# Moved gaps or a grounded rod?

A long conducting tube, cut lengthwise into four segments, was meant to have equal quarters and an empty interior. Driving segment 1 and sensing segment 3, with the others grounded, gives 1.2 pF/m. Two faults could explain this low value: displaced gaps (A) or a grounded rod on the axis (B). The figure shows two-dimensional electrostatic calculations for a vacuum-filled tube, counting charge on inner faces only.

**Exercise.** The tube is screened outside and must stay closed.

1. Plan one further capacitance measurement that separates A from B. Predict both results from the charge profiles.
2. Suppose it gives 2.0 pF/m. What follows?

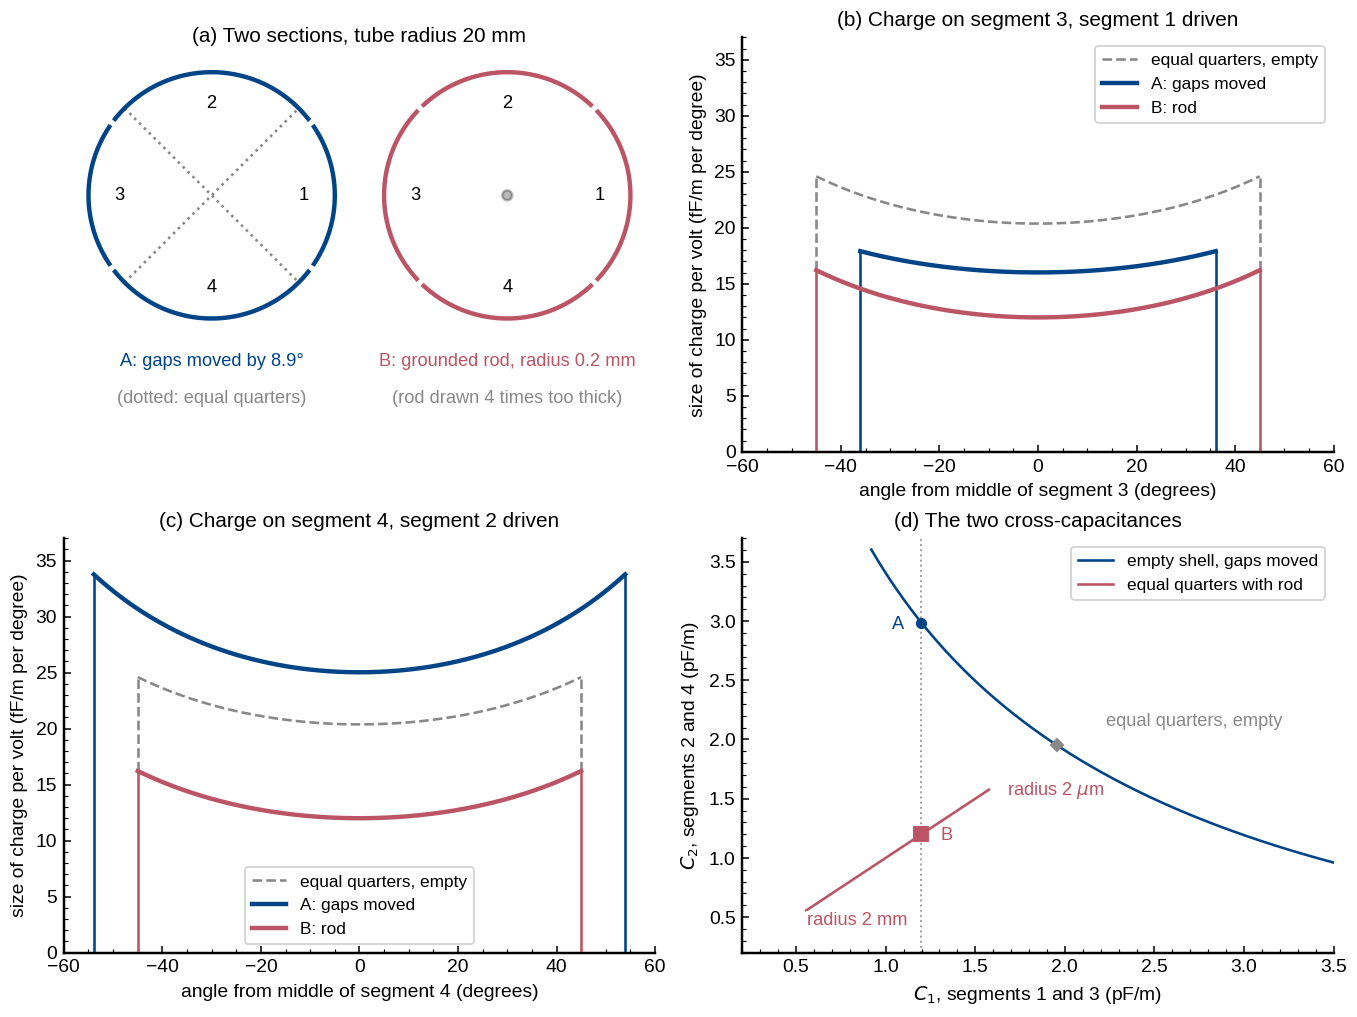

## Solution

**1.** Drive segment 2 and sense segment 4. Exchanging the roles of 1 and 3 would be useless: by reciprocity it returns 1.2 pF/m in either case.

The capacitance is the area under a profile in (c). Each profile is nearly parabolic, so its mean height is the minimum plus one third of the rise to the edge:

- A: $108^\circ\times(25+9/3)$ fF/m per degree $\approx 3.0$ pF/m
- B: $90^\circ\times(12+4/3)$ fF/m per degree $\approx 1.2$ pF/m

If only A and B are possible, a threshold midway between them tolerates an error of almost 0.9 pF/m.

**2.** Follow the dotted line in (d) to a height of 2.0. The point lies between A and B, on neither curve. An empty, screened shell with narrow gaps must obey

$$e^{-\pi C_1/\epsilon_0}+e^{-\pi C_2/\epsilon_0}=1,$$

where $C_1$ and $C_2$ are the cross-capacitances per length of the two opposite pairs and $\epsilon_0=8.854$ pF/m. Here the sum is $0.653+0.492=1.145$. Displaced gaps alone are therefore excluded, and so is a centred rod in equal quarters, which requires $C_1=C_2$. Both faults together could produce this result.

The relation holds for any cross-section, so a result on the blue curve would support an empty shell without proving that the gaps had moved: a deformed wall could give the same pair of values.